# Configurational temperature from forces and curvatures

The temperature of a classical system can be computed from particle positions alone, as the mean squared force divided by the mean Laplacian of the potential energy. This page derives that ratio from an integration by parts, writes it out for pair potentials, relates it to the microcanonical temperature, and evaluates it for a two-dimensional Yukawa model of charged adatoms on silicon.

## 1. Premises and conventions

- There are $N$ classical particles in $d$ dimensions, with positions $\mathbf r_i$ in a periodic box and momenta $\mathbf p_i$. The Hamiltonian is $H=K(\mathbf p)+U(\mathbf r)$ with $K=\sum_i \mathbf p_i^2/2m$.
- The force on particle $i$ is $\mathbf F_i=-\nabla_i U$, and $\beta=1/k_BT$.
- $\Gamma$ denotes all phase-space coordinates together. $\nabla$ without an index is the gradient with respect to all of them, and $\nabla\cdot$ the matching divergence.
- $U$ is periodic and bounded below. Its gradient is continuous and piecewise continuously differentiable wherever no two particles coincide.
- The pair repulsion diverges at contact like $1/r$ with a positive coefficient. Hence $e^{-\beta U}$ vanishes there faster than any power of $r$.

## 2. The canonical hypervirial identity

Let $\mathbf B(\Gamma)$ be a vector field that is periodic in the positions, continuous and piecewise continuously differentiable away from contact, and that grows no faster than a power of the momenta and of the inverse pair distances. The product rule gives

$$
\nabla\cdot\left(\mathbf B\,e^{-\beta H}\right)=\left(\nabla\cdot\mathbf B-\beta\,\mathbf B\cdot\nabla H\right)e^{-\beta H}.
$$

Integrate both sides over phase space. By the divergence theorem the left side becomes a sum of surface terms, and each of them is zero:

1. Opposite faces of the periodic box carry equal values of $\mathbf B e^{-\beta H}$ and opposite normals, so they cancel.
2. At large momentum, $e^{-\beta K}$ decays faster than any power grows.
3. On a small surface around a contact, $e^{-\beta U}$ suppresses every power of $1/r$.
4. Where a derivative of $\mathbf B$ jumps, $\mathbf B$ itself is continuous, so the contributions from the two sides cancel.

The right side must therefore integrate to zero. Dividing by the partition function gives

$$
\langle\nabla\cdot\mathbf B\rangle=\beta\,\langle\mathbf B\cdot\nabla H\rangle ,
$$

and, if $\langle\nabla\cdot\mathbf B\rangle\neq0$,

$$
k_BT=\frac{\langle\mathbf B\cdot\nabla H\rangle}{\langle\nabla\cdot\mathbf B\rangle}.
$$

Each admissible field $\mathbf B$ yields a thermometer. If $\mathbf B$ has momentum components $\mathbf p_i$ and zero position components, then $\nabla\cdot\mathbf B=dN$ and $\mathbf B\cdot\nabla H=\sum_i\mathbf p_i^2/m$. The result is the kinetic temperature, $k_BT=\langle\sum_i\mathbf p_i^2/m\rangle/(dN)$.

## 3. Choosing the gradient of the potential energy

Now let $\mathbf B$ have position components $\nabla_iU$ and zero momentum components. Then

$$
\mathbf B\cdot\nabla H=\sum_i\nabla_iU\cdot\nabla_iU=\sum_i\mathbf F_i^2,
\qquad
\nabla\cdot\mathbf B=\sum_i\nabla_i^2U .
$$

The identity becomes

$$
k_BT_{\rm conf}=\frac{\left\langle\sum_i\mathbf F_i^2\right\rangle}{\left\langle\sum_i\nabla_i^2U\right\rangle}=k_BT .
$$

The denominator equals $\beta\langle\sum_i\mathbf F_i^2\rangle$, so it is positive unless all forces vanish everywhere. The two averages are accumulated separately and divided afterwards, because the identity relates two averages and not their quotient in a single configuration.

## 4. Pair potentials

Let $U=\sum_{i<j}\phi(r_{ij})$, with $r_{ij}$ the minimum-image distance and $\phi=0$ beyond a cutoff $r_c$ smaller than half the box side. For one pair, with unit vector $\hat{\mathbf r}$ from $j$ to $i$,

$$
\nabla_i\phi=\phi'(r)\,\hat{\mathbf r},\qquad
\nabla_i\cdot\hat{\mathbf r}=\frac{d-1}{r}.
$$

The product rule then gives

$$
\nabla_i^2\phi=\phi''(r)+\frac{d-1}{r}\,\phi'(r).
$$

Since $\phi$ depends on $\mathbf r_i-\mathbf r_j$, two derivatives with respect to $\mathbf r_j$ give the same value: the two minus signs cancel. Each pair therefore enters the sum over particles twice:

$$
\sum_i\nabla_i^2U=2\sum_{i<j}\left[\phi''(r_{ij})+\frac{d-1}{r_{ij}}\,\phi'(r_{ij})\right].
$$

The forces must be summed over neighbours before squaring, whereas the Laplacian is a plain sum over pairs.

For the Yukawa potential $u(r)=A\,e^{-r/\lambda}/r$ with $A>0$,

$$
u'=-u\left(\frac1r+\frac1\lambda\right),\qquad
u''=u\left(\frac{1}{\lambda^2}+\frac{2}{\lambda r}+\frac{2}{r^2}\right),
$$

so in two dimensions

$$
u''+\frac{u'}{r}=u\left(\frac1{\lambda^2}+\frac1{\lambda r}+\frac1{r^2}\right).
$$

## 5. What the cutoff must satisfy

Step 4 of the surface argument needs a continuous force. The **force-shifted** potential provides it:

$$
\phi(r)=u(r)-u(r_c)-(r-r_c)\,u'(r_c)\quad(r<r_c),\qquad \phi=0\quad(r\ge r_c).
$$

Here $\phi'=u'(r)-u'(r_c)$ goes to zero at $r_c$, and $\phi''=u''$ inside the cutoff.

The **energy-shifted** potential $\phi_s=u(r)-u(r_c)$ is continuous, but its derivative jumps from $u'(r_c)$ to zero. Its second derivative is therefore

$$
\phi_s''=u''(r)\,\Theta(r_c-r)-u'(r_c)\,\delta(r-r_c),
$$

with $\Theta$ the unit step. The full Laplacian sum contains the extra term $-2u'(r_c)\sum_{i<j}\delta(r_{ij}-r_c)$. For a repulsive Yukawa potential $u'(r_c)<0$, so this term has a non-negative average. A program that evaluates the smooth part alone has a denominator that is too small whenever pairs occur at $r_c$. If that denominator is still positive, the reported temperature is too high.

## 6. Relation to the microcanonical temperature

At fixed energy $E$, define

$$
\omega(E)=\int\delta(E-H)\,d\Gamma,\qquad
\langle X\rangle_E=\frac1{\omega}\int X\,\delta(E-H)\,d\Gamma,\qquad
\frac1{k_BT_{\rm mc}}=\frac{d\ln\omega}{dE}.
$$

Because $\nabla\Theta(E-H)=-\delta(E-H)\,\nabla H$,

$$
\omega\,\langle\mathbf B\cdot\nabla H\rangle_E=-\int\mathbf B\cdot\nabla\Theta(E-H)\,d\Gamma=\int\Theta(E-H)\,\nabla\cdot\mathbf B\,d\Gamma .
$$

The surface terms vanish again: the region $H<E$ is bounded in momentum, excludes contacts, and is periodic in position. Differentiating with respect to $E$ gives

$$
\frac{d}{dE}\left[\omega\,\langle\mathbf B\cdot\nabla H\rangle_E\right]=\omega\,\langle\nabla\cdot\mathbf B\rangle_E .
$$

Take $\mathbf B$ from section 3 and divide by $\omega\langle\sum_i\mathbf F_i^2\rangle_E$, assumed positive:

$$
\frac{\langle\sum_i\nabla_i^2U\rangle_E}{\langle\sum_i\mathbf F_i^2\rangle_E}
=\frac1{k_BT_{\rm mc}}+\frac{d}{dE}\ln\Big\langle\sum_i\mathbf F_i^2\Big\rangle_E .
$$

Write $\langle\sum_i\mathbf F_i^2\rangle_E=N f_N(e)$ with $e=E/N$. The last term is then $f_N'(e)/[N f_N(e)]$. If $f_N'/f_N$ and $T_{\rm mc}$ stay bounded as $N$ grows at fixed density and $e$, the configurational ratio evaluated at fixed energy agrees with $k_BT_{\rm mc}$ up to a relative difference of order $1/N$.

**Check on harmonic oscillators.** Take $n$ coordinates with $H=\sum_a(p_a^2/2m+\kappa q_a^2/2)$. The bounded energy surface here replaces the periodic box.

- The $2n$ variables each scale as $\sqrt E$, so the volume with $H<E$ scales as $E^n$. Hence $\omega\propto E^{n-1}$ and $k_BT_{\rm mc}=E/(n-1)$ for $n>1$.
- In rescaled variables $H$ is spherically symmetric, so $\langle U\rangle_E=E/2$. The squared force is $2\kappa U$, with average $\kappa E$, and the Laplacian is $n\kappa$.
- The configurational ratio is therefore $E/n=k_BT_{\rm mc}(1-1/n)$, which shows the $1/n$ difference explicitly.

## 7. Illustration: two charged adatoms on silicon

**Model.** Two adatoms, each assumed to carry one elementary charge $e$, move classically on a flat Si surface at $T=$ 300 K. A point charge on the plane between vacuum and a half-space of relative permittivity $\varepsilon$ has the in-plane Coulomb potential of a medium with $\bar\varepsilon=(1+\varepsilon)/2$. With the compiled static dielectric constant 11.7 of Si at this temperature (Ioffe Institute), $\bar\varepsilon=$ 6.35. The exponential screening is a model assumption, with an assumed length $\lambda=$ 2 nm and an assumed cutoff $r_c=$ 6 nm. The Yukawa amplitude is

$$
A=\frac{e^2}{4\pi\varepsilon_0\bar\varepsilon},
$$

which equals 0.227 eV nm.

**Reduction to one dimension.** The periodic square cell has a side larger than $2r_c$. For two particles $\sum_i\mathbf F_i^2=2\phi'^2$ and $\sum_i\nabla_i^2U=2(\phi''+\phi'/r)$, and both vanish beyond $r_c$. The common factor 2, the angular factor $2\pi$, the cell area and the partition function cancel in the ratio. With $x=r/\lambda$, $x_c=r_c/\lambda$ and $w(x)=\beta\phi(\lambda x)$,

$$
\frac{T_{\rm conf}}{T}=\frac{I_F}{I_L},\qquad
I_F=\int_0^{x_c}x\,w'^2e^{-w}\,dx,\qquad
I_L=\int_0^{x_c}(x\,w')'\,e^{-w}\,dx .
$$

The coupling strength is $G=\beta A/\lambda=$ 4.39, so the unshifted reduced potential is $v(x)=G\,e^{-x}/x$.

**What to expect.** Integration by parts gives

$$
I_L=\left[x\,w'e^{-w}\right]_0^{x_c}+I_F .
$$

For the force-shifted potential the bracket vanishes at both ends, hence $T_{\rm conf}=T$. For the energy-shifted potential, $w=0$ and $w'=v'(x_c)$ just inside the cutoff. Without the delta term the estimator then returns

$$
T_{\rm cut}=\frac{T}{1-x_c|v'(x_c)|/I_F}.
$$

**Numbers.** The quadrature starts at $x=$ 0.01 instead of zero. This changes the integration by parts by the magnitude of $x\,w'e^{-w}$ at that point, which is below 10⁻¹⁰⁰ for both potentials.

| Potential | $I_F$ | $I_L$, smooth part | Temperature (K) |
|---|---|---|---|
| force-shifted | 2.351 | 2.351 | 300.0 |
| energy-shifted | 2.210 | 1.918 | 345.5 |

In this model the force-shifted potential returns the imposed temperature. The energy-shifted potential, evaluated without its delta term, reads 45.5 K too high; adding $x_c|v'(x_c)|=$ 0.291 to its denominator restores 300 K.

The cutoff $r_c$ is varied in the figure, which shows the temperature reported for both potentials at fixed $T=$ 300 K, $\lambda=$ 2 nm and $\bar\varepsilon=$ 6.35. The force-shifted result stays at the imposed temperature for every cutoff shown, while the energy-shifted one, evaluated without its delta term, lies far above it at short cutoffs and approaches it as $r_c$ grows.

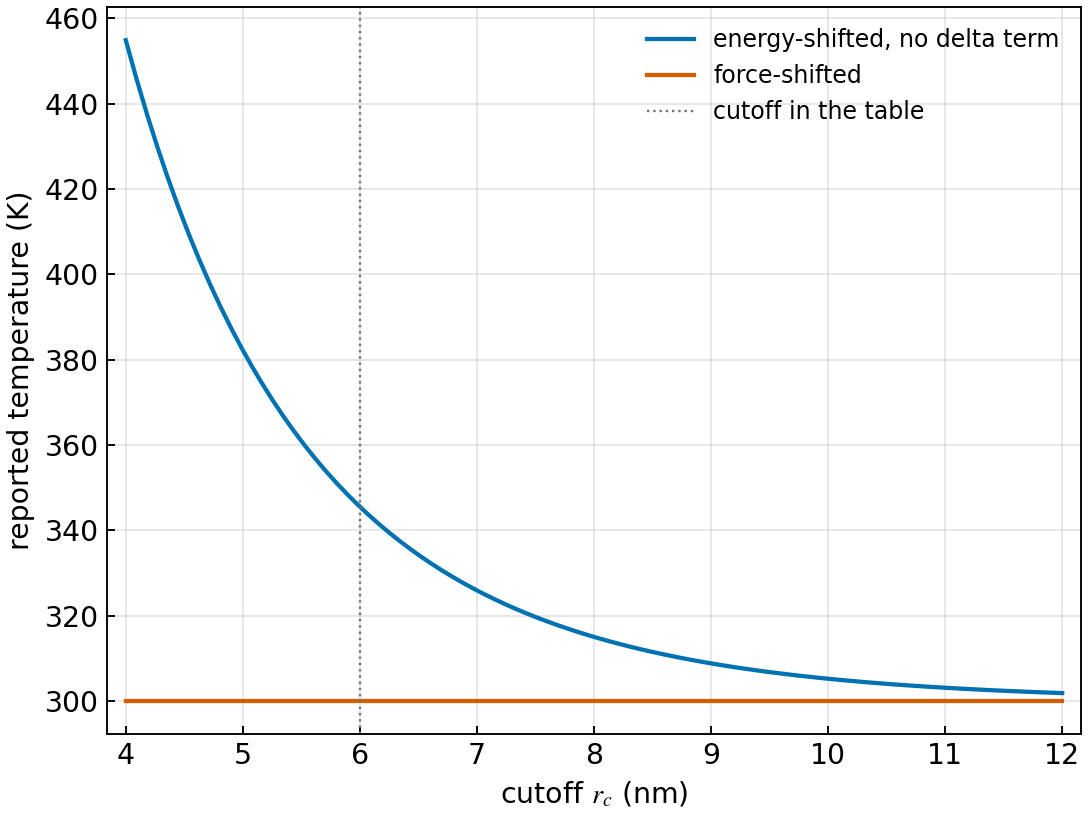

